Square-root hydroxyl profile across a silica membrane

Model and conventions

A planar silica film fills 0 ≤ x ≤ L. Steam wets the face x = 0; silicon lies at x = L and consumes each water molecule that arrives.

Symbols:
c(x) = molecular water, molecules per volume; mobile, diffusivity D_w
S(x) = hydroxyl, SiOH groups per volume; immobile along x
J = water molecules per area and time, positive towards the silicon
c₀, S₀ = values at x = 0

Reaction: H₂O + Si–O–Si ⇌ 2 SiOH

One molecule makes two hydroxyls. The bridging oxygens are taken as undepleted, so their constant concentration is absorbed in K:

S² = K c

K then has the unit of a concentration. The dry face has c(L) = 0, hence S(L) = 0. L, D_w and K are constants.

Result to be derived:

S(x) = S₀ (1 − x/L)^(1/2)
J = D_w S₀² / (K L)

Derivation A: nonlinear diffusion of hydroxyl

Idea: eliminate c, then integrate the flux law in S.

1. Hydrogen balance. Two hydroxyls store one molecule, so the water content per volume is c + S/2. With the mobile species alone carrying flux,

∂(c + S/2)/∂t = −∂J/∂x

In the steady state the left side vanishes. J is the same at every x.

2. Flux law. Fick's law for the molecules, with local equilibrium c = S²/K, gives

J = −D_w dc/dx = −(2 D_w S/K) dS/dx

3. Separate and integrate from the wet face to x:

∫ from S(x) to S₀ of 2s ds = (K J/D_w) x
S₀² − S(x)² = K J x/D_w

4. Apply S(L) = 0:

J = D_w S₀²/(K L)

5. Put this J back:

S(x)² = S₀² (1 − x/L)

A concentration is non-negative, so the positive root holds:

S(x) = S₀ (1 − x/L)^(1/2)

This completes derivation A.

Derivation B: hopping molecules and reaction counts

Idea: count crossings and visits of single walkers. No diffusion equation is solved, and local equilibrium is not a premise.

1. Lattice. Divide the film into planes j = 0, 1, …, N with spacing a = L/N and N ≥ 2. A mobile molecule hops to each neighbouring plane at rate Γ. Its total hop rate is 2Γ. If nⱼ = a cⱼ is the number of molecules per area in plane j, the net flux between neighbours is

Γ(nⱼ − nⱼ₊₁) = Γa (cⱼ − cⱼ₊₁)

Comparison with Fick's law identifies D_w = Γa². Plane 0 is held at n₀ = a c₀. Plane N absorbs.

2. Tokens. Give each mobile molecule a token. When it reacts, its token enters a pool in that plane. When any two hydroxyls there re-form a molecule, the molecule takes a token from the pool, oldest first. Exchange of partners therefore leaves the token count intact. Reaction stops a token for a time but does not move it along x. The order of its hops is an unbiased walk.

3. Crossing chance. Let hⱼ be the chance that a token in plane j reaches N before 0. The next hop goes either way with chance 1/2:

hⱼ = (hⱼ₋₁ + hⱼ₊₁)/2, with h₀ = 0 and h_N = 1

The solution is linear: hⱼ = j/N.

4. Flux. Tokens enter plane 1 from plane 0 at rate Γn₀ per area. A fraction h₁ = 1/N crosses:

J = Γn₀/N = Γa c₀ (a/L) = D_w c₀/L

5. Visits. For 1 ≤ j ≤ N − 1, a token starting in plane 1 reaches j before 0 with chance 1/j. From j, it leaves for good in one of two ways:

step left, then reach 0 before returning: (1/2)(1/j)
step right, then reach N before returning: (1/2)[1/(N − j)]

The sum is N/[2j(N − j)]. The mean number of visits, once j has been reached, is the inverse of this sum. Including the chance of reaching j,

Vⱼ = (1/j) · 2j(N − j)/N = 2(N − j)/N

6. Mobile population. The hop rate applies while a token is mobile. Since that rate has no memory, stops in the pool leave the mean mobile time per visit at 1/(2Γ). The steady population is entry rate times mean mobile time:

nⱼ = Γn₀ · Vⱼ/(2Γ) = n₀ (1 − j/N)

Thus cⱼ = c₀ (1 − j/N).

7. Hydroxyl. Let k_f c be the rate of hydroxylation events per volume, and k_r S² the rate of re-formation events. Each event changes the hydroxyl count by two:

dSⱼ/dt = 2(k_f cⱼ − k_r Sⱼ²)

There is no transport term because hydroxyl is immobile. Steadiness therefore forces k_f cⱼ = k_r Sⱼ² in each plane. The same balance in a closed equilibrium sample identifies K = k_f/k_r. Hence

Sⱼ = (K cⱼ)^(1/2) = S₀ (1 − j/N)^(1/2)

With x = ja and c₀ = S₀²/K, steps 4 and 7 give

S(x) = S₀ (1 − x/L)^(1/2)
J = D_w S₀²/(K L)

The expressions hold for every N ≥ 2 at the lattice planes, so refining the lattice leaves them unchanged. This completes derivation B.

Pressure dependence

Let the molecular solubility follow Henry's law at fixed temperature, c₀ = H p, with p the steam pressure. Then

S₀ = (K H p)^(1/2)
J = D_w H p/L

The square in the flux cancels the square root in the solubility. Fourfold pressure gives twofold S₀ and fourfold J. K cancels from J when H and D_w are fixed.

Worked model: oxide in steam

Given: L = 500 nm, temperature 1000 °C, p = 10⁵ Pa.

Assumed model parameters at this temperature:
D_w = 2 × 10⁻⁸ cm²/s
K = 4 × 10²¹ cm⁻³
H = 10¹³ cm⁻³ Pa⁻¹

Wet-face values:
c₀ = 1.00 × 10¹⁸ cm⁻³
S₀ = 6.32 × 10¹⁹ cm⁻³

Steady flux:
J = 4.00 × 10¹⁴ cm⁻² s⁻¹

Profile:
x = 0: S = 6.32 × 10¹⁹ cm⁻³
x = L/4: S = 5.48 × 10¹⁹ cm⁻³
x = L/2: S = 4.47 × 10¹⁹ cm⁻³
x = 3L/4: S = 3.16 × 10¹⁹ cm⁻³
x = L: S = 0

Mean hydroxyl concentration: (1/L)∫S dx = 2S₀/3 = 4.22 × 10¹⁹ cm⁻³.

The slope is

dS/dx = −[S₀/(2L)] (1 − x/L)^(−1/2)

It diverges at the silicon, while S vanishes there. The product S dS/dx stays at −S₀²/(2L), which keeps J finite and uniform.

Concentration relative to the wet face is plotted against x/L for hydroxyl, S/S₀, and for molecular water, c/c₀; in this scaled form the curves do not depend on the values of L, D_w and K. The water falls along a straight line, while the hydroxyl stays above it inside the film and drops ever more steeply towards the silicon. At mid-depth S is still 0.707 of S₀, whereas c has fallen to half of c₀.

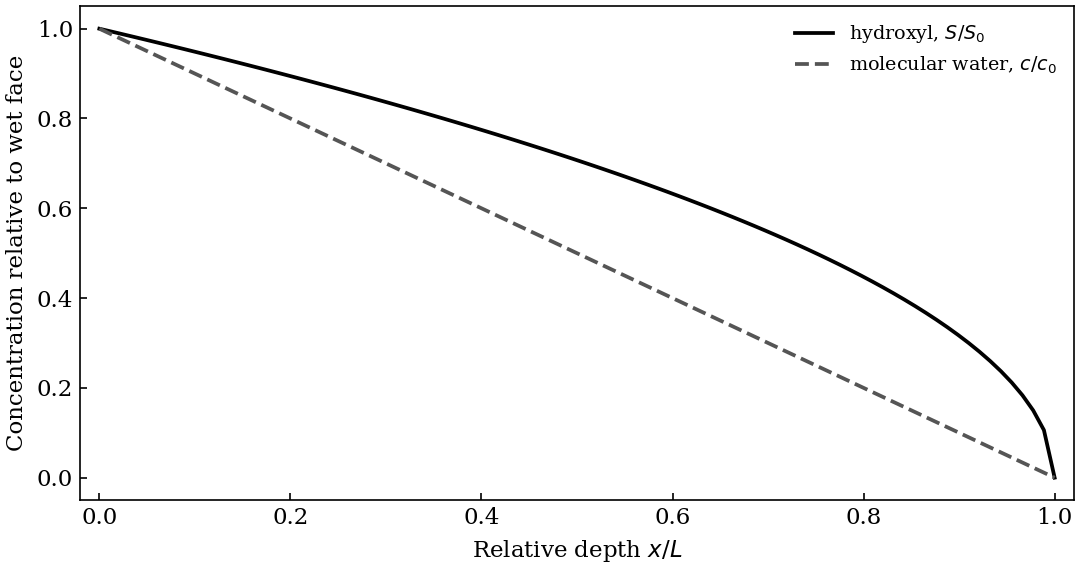

If the hydrogen flux 2J is written as −D_S dS/dx, derivation A gives

D_S = 4 D_w S/K

This apparent hydroxyl diffusivity is proportional to S. At the wet face of the model it is 1.26 × 10⁻⁹ cm²/s, although the hydroxyl itself does not travel.

Film growth. Fixed L omits the water needed to fill newly grown oxide. Suppose growth consumes an assumed 4 × 10²² water molecules per cm³ of new oxide. The film then grows at v = J/N_ox, where N_ox is that number density. The stored water per area is L(c₀/2 + S₀/3), so keeping the profile filled takes v(c₀/2 + S₀/3). Relative to J this is

(c₀/2 + S₀/3)/N_ox = 5.40 × 10⁻⁴

The model drops this fraction when it holds L fixed.

What each route assumes

Both routes:
– steady state, planar film, fixed L
– constant D_w; molecular water is the sole mobile carrier of hydrogen within the balance
– hydroxyl immobile along x, bridging oxygens undepleted
– hydrogen gas released at the silicon leaves without reacting with the oxide
– complete consumption at x = L

For a finite consumption rate k c(L), the flux balance D_w[c₀ − c(L)]/L = k c(L) gives

c(L)/c₀ = 1/(1 + kL/D_w)

The dry face is the limit kL/D_w → ∞.

Route A alone:
– a continuum with Fick's law
– local equilibrium S² = K c, inserted before integration

Route B alone:
– independent, unbiased hops between neighbouring planes with a memoryless rate
– mass-action kinetics, with re-formation proportional to S²

Route B obtains the equilibrium relation from steadiness and immobility; the reaction need not be fast compared with diffusion. The exponent 1/2 comes from free exchange of hydroxyl partners. If each hydroxyl could recombine with its original partner alone, the reverse rate would be k₁S. The steady balance would then give S = (k_f/k₁)c, a linear profile, while J = D_w c₀/L would remain unchanged.